\section*{The two-loop slope of the Dirac form factor: a wrong subtraction and its repair}

The first calculation of the slope given below is wrong. It normalises the vertex by a subtraction, loses a product of one-loop terms, and leaves the photon mass in the Lamb shift.

\subsection*{Conventions and premises}

We use $\hbar=c=1$, the metric $(+,-,-,-)$ and a theory of electrons and photons. The mass $m$ and the coupling $\alpha$ are defined on shell. We put $a=\alpha/\pi$ and $t=q^2/m^2$, where $q$ is the momentum transfer. In Feynman gauge the factor $1/k^2$ of the photon propagator is replaced by $1/(k^2-\lambda^2)-1/(k^2-M^2)$, and
\begin{equation}
\ell=\ln\frac{m}{\lambda},\qquad u=\ln\frac{M}{m}.
\end{equation}
Slopes are taken at $t=0$, after which terms that vanish for $\lambda/m\to0$ and $m/M\to0$ are dropped.

Between on-shell spinors the proper vertex is a combination of $\gamma^\mu$ and $i\sigma^{\mu\nu}q_\nu/2m$. Call the coefficient of $\gamma^\mu$
\begin{equation}
V(t)=1+aV_1(t)+a^2V_2(t)+\dots
\end{equation}
It includes the mass counterterm and the on-shell subtraction of internal vacuum polarisation, but no vertex or wave-function counterterms. Vacuum polarisation on the external photon line is not part of it. The renormalised Dirac form factor obeys $F_1(0)=1$, and its slope defines $s_1$ and $s_2$:
\begin{equation}
m^2F_1'(0)\equiv m^2\frac{dF_1}{dq^2}\bigg|_{q^2=0}=as_1+a^2s_2+\dots
\end{equation}

We start from the Feynman-parameter form of the one-loop graph,
\begin{equation}\label{eq:V1}
V_1(t)=\frac12\int_0^1 w\,dw\int_0^1 dv\left[\ln\frac{(1-w)M^2}{m^2\Delta}
+\frac{w^2+2w-2+t\,[1-w+w^2v(1-v)]}{\Delta}\right],
\end{equation}
with $\Delta=D-tw^2v(1-v)$ and $D=w^2+(1-w)\lambda^2/m^2$. For small $\lambda$ we have $\int_0^1 w\,dw/D\to\ell$ and $\int_0^1w^3dw/D^2\to\ell-\frac12$, while $D\to w^2$ in the integrals that converge at $\lambda=0$. Hence
\begin{align}
L\equiv V_1(0)&=\frac u2-\ell+\frac98,\label{eq:L}\\
\frac{dV_1}{dt}\bigg|_{0}&=\frac12\int_0^1w\,dw\left[\frac{1-w+w^2/3}{D}+\frac{w^2(w^2+2w-2)}{6D^2}\right]=\frac\ell3-\frac18.\label{eq:s1}
\end{align}

Seven graphs make up $V_2$: the ladder, the crossed ladder, two corner graphs, two self-energy insertions and one vacuum-polarisation insertion. Their integration is not repeated here. We take its known outcome as a premise, written for the unsubtracted sum in the present regularisation:
\begin{align}
B\equiv\frac{dV_2}{dt}\bigg|_{0}&=-\frac{\ell^2}{3}+\frac\ell2+u\left(\frac\ell6-\frac1{16}\right)+K,\label{eq:B}\\
K&=-\frac{1387}{1296}-\frac{49\pi^2}{432}+\frac{\pi^2}{2}\ln2-\frac34\zeta(3).
\end{align}

The atom has a point nucleus of charge number $Z$, with $Z\alpha\ll1$, whose motion is included through the reduced mass $m_r$. For static exchange $q^2=-\mathbf q^2$, so the slope adds the constant $4\pi Z\alpha F_1'(0)$ to the Coulomb potential $-4\pi Z\alpha/\mathbf q^2$. In position space this is $4\pi Z\alpha F_1'(0)\,\delta^3(\mathbf r)$. Schr\"odinger wave functions have $|\psi_{nS}(0)|^2=(m_rZ\alpha)^3/\pi n^3$, and first-order perturbation theory gives for the two-loop term
\begin{equation}\label{eq:shift}
\Delta E_{nS}=s_2\,\varepsilon_n,\qquad
\varepsilon_n=4\left(\frac\alpha\pi\right)^2\frac{(Z\alpha)^4}{n^3}\left(\frac{m_r}{m}\right)^3m .
\end{equation}
P states vanish at the origin and are not shifted by this potential. The contribution of $s_2$ to the hydrogen interval $E(2S_{1/2})-E(2P_{1/2})$ is therefore $s_2\varepsilon_2$. Quoting energies as frequencies $E/h$, we have $\varepsilon_2=0.9437$ MHz.

\subsection*{The wrong attempt}

The faulty argument runs as follows. Renormalisation must make the form factor equal to unity at $t=0$, so we remove the excess there:
\begin{equation}\label{eq:wrong}
\widetilde F_1(t)=1+a\,[V_1(t)-V_1(0)]+a^2\,[V_2(t)-V_2(0)]\qquad\text{(wrong)}.
\end{equation}
The subtracted constants have no slope, so that
\begin{equation}\label{eq:wrongslope}
\tilde s_2=B=-\frac{\ell^2}{3}+\frac\ell2+u\left(\frac\ell6-\frac1{16}\right)+K\qquad\text{(wrong)}.
\end{equation}
To obtain a number, the attempt assumes a photon mass at the scale of atomic energies, $\lambda=\alpha^2m$ or $\ell=9.84$, and an assumed ultraviolet cutoff with $u=7$. It finds $\tilde s_2=-16.0$ and a contribution of $-15.1$ MHz to the Lamb shift. Both numbers are wrong.

\subsection*{The symptom}

The condition $\widetilde F_1(0)=1$ holds by construction and cannot expose the mistake. The surviving $\ln\lambda$ does. Since the one-loop slope \eqref{eq:s1} also contains $\ell$, we have to show that the two-loop slope cannot.

For massive electrons and on-shell $\alpha$, the soft-photon exponentiation theorem of Yennie, Frautschi and Suura states that, near $t=0$,
\begin{equation}\label{eq:YFS}
F_1(t)=e^{a\ell g(t)}\,[1+aH_1(t)+a^2H_2(t)+\dots],
\end{equation}
where the $H_i$ are regular in $t$ and finite as $\lambda\to0$. The function $g$ is the coefficient of $\ell$ in $V_1(t)-V_1(0)$. The region of small $w$ in \eqref{eq:V1} gives
\begin{equation}
g(t)=1-\left(1-\frac t2\right)\int_0^1\frac{dv}{1-tv(1-v)}=\frac t3+O(t^2).
\end{equation}
Because $g(0)=0$ and $F_1(0)=1$, we also have $H_1(0)=0$. The $a^2$ term of \eqref{eq:YFS} is
\begin{equation}
\tfrac12\ell^2g^2+\ell\,gH_1+H_2 ,
\end{equation}
and both terms containing $\ell$ begin at order $t^2$. Thus $s_2$ is infrared finite.

Equation \eqref{eq:wrongslope} has instead $\partial^2\tilde s_2/\partial\ell^2=-2/3$, whatever the value of $M$. It also depends on $u$, although a renormalised form factor must have a limit as $M\to\infty$. The coefficient of $u$ is half the one-loop slope \eqref{eq:s1}, which points to a missing product of one-loop quantities.

\subsection*{The faulty line}

The error is in \eqref{eq:wrong}: the normalisation is multiplicative. Each external electron leg supplies a factor $\sqrt{Z_2}$, where $Z_2$ is the residue of the electron propagator. The Ward identity equates $Z_2$ with the vertex constant $Z_1=1/V(0)$. Therefore
\begin{equation}\label{eq:right}
F_1(t)=Z_2V(t)=\frac{V(t)}{V(0)}.
\end{equation}
The attempt used $\widetilde F_1=1+V(t)-V(0)$, which is the same as $\widetilde F_1-1=(F_1-1)/Z_2$. Since $F_1-1$ and $Z_2-1$ both start at order $a$, the two prescriptions agree at one loop and differ at two.

\subsection*{The mended derivation}

Insert $Z_2=1-aL+a^2[L^2-V_2(0)]+\dots$ into \eqref{eq:right}:
\begin{equation}
F_1(t)=1+a\,[V_1(t)-L]+a^2\Big\{V_2(t)-V_2(0)-L\,[V_1(t)-L]\Big\}+\dots
\end{equation}
The last term in braces is the one that was lost, the one-loop form factor times the one-loop coefficient $-L$ of $Z_2$. Counterterms give the same factor: each of the three vertices of the one-loop graph contributes $-aL$, and each of its two electron propagators contributes $+aL$. Differentiating at $t=0$,
\begin{equation}
s_1=\frac\ell3-\frac18,\qquad s_2=B-Ls_1 .
\end{equation}
From \eqref{eq:L} and \eqref{eq:s1},
\begin{equation}\label{eq:product}
Ls_1=-\frac{\ell^2}{3}+\frac\ell2+u\left(\frac\ell6-\frac1{16}\right)-\frac9{64}.
\end{equation}
Every logarithm in \eqref{eq:B} cancels, as exponentiation and renormalisability require. What remains is $s_2=K+9/64$, so the two-loop slope is
\begin{equation}\label{eq:result}
\begin{split}
m^2F_1'(0)\big|_{\text{two-loop}}
&=\left(\frac\alpha\pi\right)^2\left[-\frac{4819}{5184}-\frac{49\pi^2}{432}+\frac{\pi^2}{2}\ln2-\frac34\zeta(3)\right]\\
&=0.469941\left(\frac\alpha\pi\right)^2 .
\end{split}
\end{equation}
By \eqref{eq:shift} it raises each S level by
\begin{equation}
\Delta E_{nS}=4\,(0.469941)\left(\frac\alpha\pi\right)^2\frac{(Z\alpha)^4}{n^3}\left(\frac{m_r}{m}\right)^3m ,
\end{equation}
and contributes $0.4435$ MHz to the $2S_{1/2}$--$2P_{1/2}$ interval of hydrogen.

\subsection*{The size of the error}

The wrong contribution exceeds the correct one by $Ls_1\varepsilon_2$, a quantity fixed by the regulators. The first row of the table is the attempt above; the other rows use further assumed values of $\ell$ and $u$.

\begin{center}
\begin{tabular}{ccccc}
\hline
$\ell$ & $u$ & $\tilde s_2$ & wrong shift (MHz) & error (MHz)\\
\hline
$9.84$ & $7$ & $-15.99$ & $-15.09$ & $-15.53$\\
$6$ & $7$ & $-2.11$ & $-1.99$ & $-2.43$\\
$14$ & $7$ & $-42.11$ & $-39.74$ & $-40.18$\\
$6$ & $14$ & $4.45$ & $4.20$ & $3.76$\\
\hline
\end{tabular}
\end{center}

In the attempt the shift has the wrong sign, and the magnitude of the error is 35.0 times the correct contribution. The error exceeds that contribution in magnitude in every row, takes either sign, and diverges as $-\varepsilon_2\ell^2/3$ when $\lambda\to0$ at fixed $M$.

The contribution of the two-loop slope to the $2S_{1/2}$--$2P_{1/2}$ interval of hydrogen is plotted against $\ell$: the curves are the wrong result $\tilde s_2\varepsilon_2$ for $u=7$ and $u=14$, and the horizontal line is the correct 0.4435 MHz, which depends on neither regulator. In the range shown each curve crosses that line only where $L$ happens to vanish, at $\ell=u/2+9/8$, and falls ever further below it as the photon mass decreases. The vertical line marks the attempt's choice $\lambda=\alpha^2m$.

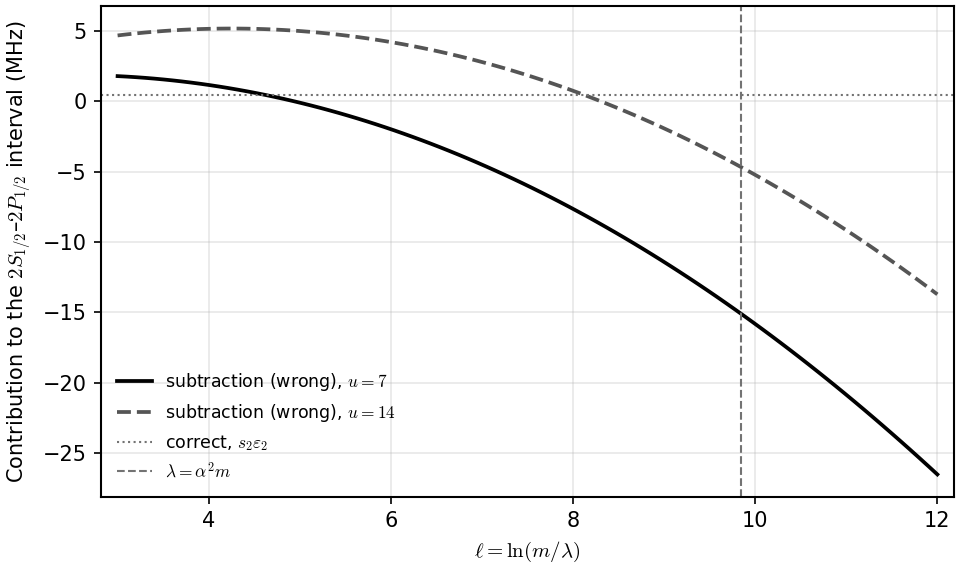

Striking the logarithms out of \eqref{eq:wrongslope} by hand does not repair it, because the product \eqref{eq:product} also contains a constant. One would be left with $K=0.329316$ in place of $0.469941$. The Lamb shift would then be too small by $\frac{9}{64}\varepsilon_2=133$ kHz, which is 29.9 per cent of the two-loop slope contribution.